# Apparent activation energy of etching by an adsorbed reactant

A reactant held on a surface has two exits: it reacts with the solid, or it desorbs unused. Both are thermally activated, so the temperature dependence of the etch rate is set by the competition between them. When the reaction barrier is the lower of the two and the adsorbing flux does not change with temperature, the apparent activation energy is negative and cooling speeds the etch. When the reaction barrier is the higher, as in the carbon-mask model at the end of this page, cooling slows the etch.

## Premises and conventions

1. Molecules adsorb from the gas and take the surface temperature $T$ before they react or desorb.
2. Each adsorbed molecule reacts or desorbs independently of its past and of its neighbours, with rate constants
$$k_r=\nu_r e^{-\beta E_r},\qquad k_d=\nu_d e^{-\beta E_d},\qquad \beta=\frac{1}{k_BT}.$$
The barriers $E_r>0$ and $E_d>0$ are energies per molecule. The barriers and the prefactors $\nu_r,\nu_d$ do not depend on temperature.
3. The flux $J$ that adsorbs on the bare surface, in molecules per area and time, does not depend on $T$. It is the local flux at the surface considered, for instance at the bottom of a hole.
4. Each reacted molecule removes a fixed volume $w$ of solid. No other process removes solid.
5. The etch is supply-limited: so few sites are occupied that the adsorbing flux equals $J$. This premise is relaxed in a later section.

The apparent activation energy of a positive quantity $X$ is defined as
$$E_X=-\frac{d\ln X}{d\beta}=k_BT^2\,\frac{d\ln X}{dT}.$$
The two forms agree because $d\beta=-dT/(k_BT^2)$. A positive $E_X$ means that $X$ falls on cooling; a negative $E_X$ means that $X$ rises on cooling.

## Step 1: the reaction probability

By premise 2, a molecule adsorbed at time zero is still on the surface at time $t$ with probability $e^{-(k_r+k_d)t}$. It reacts between $t$ and $t+dt$ with probability $k_r e^{-(k_r+k_d)t}\,dt$. Summing over all times gives the probability that it reacts rather than desorbs:
$$p=\int_0^\infty k_r e^{-(k_r+k_d)t}\,dt=\frac{k_r}{k_r+k_d}.$$

Dividing numerator and denominator by $k_r$ leaves the ratio of the two rate constants:
$$p=\frac{1}{1+\rho},\qquad \rho=\frac{k_d}{k_r}=\frac{\nu_d}{\nu_r}\,e^{\beta(E_r-E_d)}.$$

The probability therefore depends on the difference of the barriers, not on each one separately.

## Step 2: from probability to etch rate

In the supply-limited regime, $J$ molecules adsorb per area and time, and a fraction $p$ of them reacts. The etch rate, as a velocity of the surface, is
$$v=wJp.$$

Since $w$ and $J$ do not depend on temperature, $\ln v$ and $\ln p$ differ by a constant, and
$$E_v=E_p.$$

The size of the flux cancels. Two surfaces at different depths, with different but temperature-independent fluxes, have the same apparent activation energy if their barriers and prefactors are the same.

## Step 3: the derivative

From $\ln p=-\ln(1+\rho)$,
$$E_p=-\frac{d\ln p}{d\beta}=\frac{1}{1+\rho}\,\frac{d\rho}{d\beta}.$$

The exponential form of $\rho$ gives $d\rho/d\beta=(E_r-E_d)\rho$. Also $\rho/(1+\rho)=1-p$. Hence

$$\boxed{E_v=E_p=(1-p)(E_r-E_d)}$$

Because $0<p<1$ at any finite temperature, the sign is that of $E_r-E_d$:

- $E_r<E_d$: the apparent activation energy is negative, and cooling speeds the etch.
- $E_r=E_d$: the rate does not depend on temperature.
- $E_r>E_d$: the apparent activation energy is positive, and cooling slows the etch.

The factor $1-p$ is the probability of desorption. Cooling can raise the yield only by saving molecules that would otherwise have desorbed.

## Step 4: how the apparent energy changes with temperature

The apparent energy contains $p$, so it depends on temperature itself. Differentiating the boxed result and using $dp/d\beta=-pE_p$ gives
$$\frac{dE_p}{d\beta}=-(E_r-E_d)\frac{dp}{d\beta}=p(1-p)(E_r-E_d)^2.$$

For unequal barriers this is positive, so $E_p$ increases on cooling in both cases. Its limits follow from those of $\rho$.

**Reaction barrier lower, $E_r<E_d$.** On cooling, $\rho\to0$, $p\to1$ and $E_p$ rises from a negative value towards zero. In the formal limit $\beta\to0$, $p$ tends to $\nu_r/(\nu_r+\nu_d)$. The total gain in rate between any two temperatures is therefore smaller than
$$\frac{1}{\nu_r/(\nu_r+\nu_d)}=1+\frac{\nu_d}{\nu_r}.$$
For equal prefactors this bound is 2: cooling cannot double the supply-limited rate. A larger gain within these premises requires $\nu_d>\nu_r$.

**Reaction barrier higher, $E_r>E_d$.** On cooling, $\rho\to\infty$, $p\to0$ and $E_p$ rises towards $E_r-E_d$. For equal prefactors $p<1/2$, so
$$\frac{E_r-E_d}{2}<E_p<E_r-E_d.$$

For a finite step from a hot temperature $T_h$ to a cold one $T_c$, integration of the definition gives
$$\ln\frac{p(T_h)}{p(T_c)}=\int_{\beta_h}^{\beta_c}E_p\,d\beta.$$
The slope between two points of an Arrhenius plot is thus the mean of $E_p$ over that interval of $\beta$. Since $E_p$ is monotonic, this mean lies between the two end values.

## Step 5: when the sites fill up

Cooling lengthens the stay of each molecule and raises the coverage. To find what this does, let $N$ be the number of sites per area, $\theta$ the occupied fraction, and let molecules adsorb on empty sites only. The adsorbing flux is then $J(1-\theta)$. The steady-state balance is
$$J(1-\theta)=N\theta(k_r+k_d).$$

With $a=J/N$ and $K=k_r+k_d$, its solution is
$$\theta=\frac{a}{a+K},\qquad 1-\theta=\frac{K}{a+K}.$$

The etch rate becomes $v=wJ(1-\theta)p$. The new factor contributes
$$-\frac{d\ln(1-\theta)}{d\beta}=-\left(\frac1K-\frac1{a+K}\right)\frac{dK}{d\beta}=-\frac{\theta}{K}\frac{dK}{d\beta}.$$

Since $dK/d\beta=-(k_rE_r+k_dE_d)$, and $k_r/K=p$ and $k_d/K=1-p$, the full result is
$$E_v=(1-p)(E_r-E_d)+\theta\left[pE_r+(1-p)E_d\right].$$

The second term is positive and vanishes as $\theta\to0$, which recovers the supply-limited result. To read off the sign at any coverage, put both terms over the denominator $a+K$:
$$E_v=\frac{aE_r-k_d(E_d-E_r)}{a+k_r+k_d}.$$

If $E_r\ge E_d$, this is positive at every temperature. If $E_r<E_d$, it is negative as long as
$$k_d>\frac{aE_r}{E_d-E_r}.$$
Cooling lowers $k_d$ until this condition fails. The rate therefore has a maximum at
$$T^*=\frac{E_d}{k_B\ln\!\left[\dfrac{\nu_d(E_d-E_r)}{aE_r}\right]},$$
provided that the argument of the logarithm exceeds 1. Above $T^*$ cooling speeds the etch; below it, cooling slows the etch.

How does site filling end the gain from cooling when the reaction barrier is the lower one? The plot compares $v/(wJ)$ with and without site filling, for the assumed fixed values $E_r=$ 0.25 eV, $E_d=$ 0.35 eV, $\nu_r=\nu_d=$ 10¹³ s$^{-1}$ and $a=$ 100 s$^{-1}$. On cooling, the two curves first rise together; the one with site filling then passes a flat maximum at $T^*$ and finally drops towards zero, while the supply-limited one keeps approaching 1.

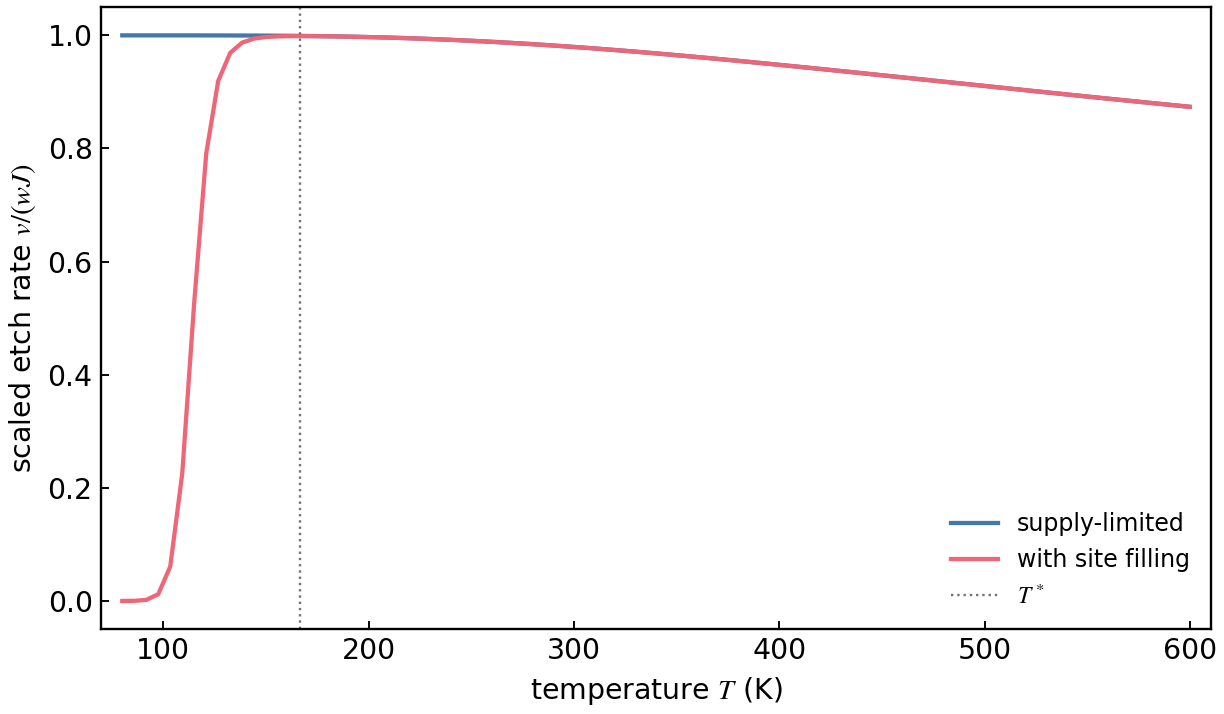

## Consequence for selectivity

Let a dielectric layer and its mask be etched at the same temperature, each under the supply-limited premises with its own barriers. The selectivity is $S=v_{\text{layer}}/v_{\text{mask}}$. Taking the logarithm and differentiating gives
$$E_S=E_{v,\text{layer}}-E_{v,\text{mask}}.$$

If $E_r<E_d$ on the layer and $E_r>E_d$ on the mask, the first term is negative and the second is subtracted from it as a positive number. Then $E_S<0$: cooling raises the selectivity from both sides.

## Numerical illustration: weakly bound HF on a carbon mask

Consider a model carbon mask on which HF is weakly bound, so that it desorbs more easily than it reacts. The assumed barriers are $E_r=$ 0.35 eV and $E_d=$ 0.25 eV. Both prefactors have the assumed value 10¹³ s$^{-1}$. The assumed adsorbing flux is $J=$ 10¹⁷ cm$^{-2}$ s$^{-1}$, and the assumed site density is $N=$ 10¹⁵ cm$^{-2}$. The mask is cooled from 300 K to 220 K.

With equal prefactors, $p=1/[1+e^{(E_r-E_d)/k_BT}]$. The formulas above give:

| Quantity | At 300 K | At 220 K |
|---|---:|---:|
| Reaction probability $p$ | 0.0205 | 0.00509 |
| Supply-limited $E_v$ (meV) | 98.0 | 99.5 |
| Reacting flux $Jp$ (cm$^{-2}$ s$^{-1}$) | 2.05 × 10¹⁵ | 5.09 × 10¹⁴ |
| Coverage $\theta$ | 1.55 × 10⁻⁷ | 5.31 × 10⁻⁶ |

The apparent activation energy is positive at both temperatures. Cooling divides the mask etch rate by
$$\frac{v(T_h)}{v(T_c)}=\frac{p(T_h)}{p(T_c)},$$
which is 4.02. The two-point Arrhenius slope is 98.9 meV, between the two tabulated values of $E_v$, as Step 4 requires.

The coverage is higher at the colder end, where the site-filling term of Step 5 adds 0.0013 meV to $E_v$. This is less than one thousandth of the supply-limited value, so the supply-limited formula applies to this model over the whole step. Here the weak binding of HF makes cooling protect the mask: desorption slows down, but reaction slows down more.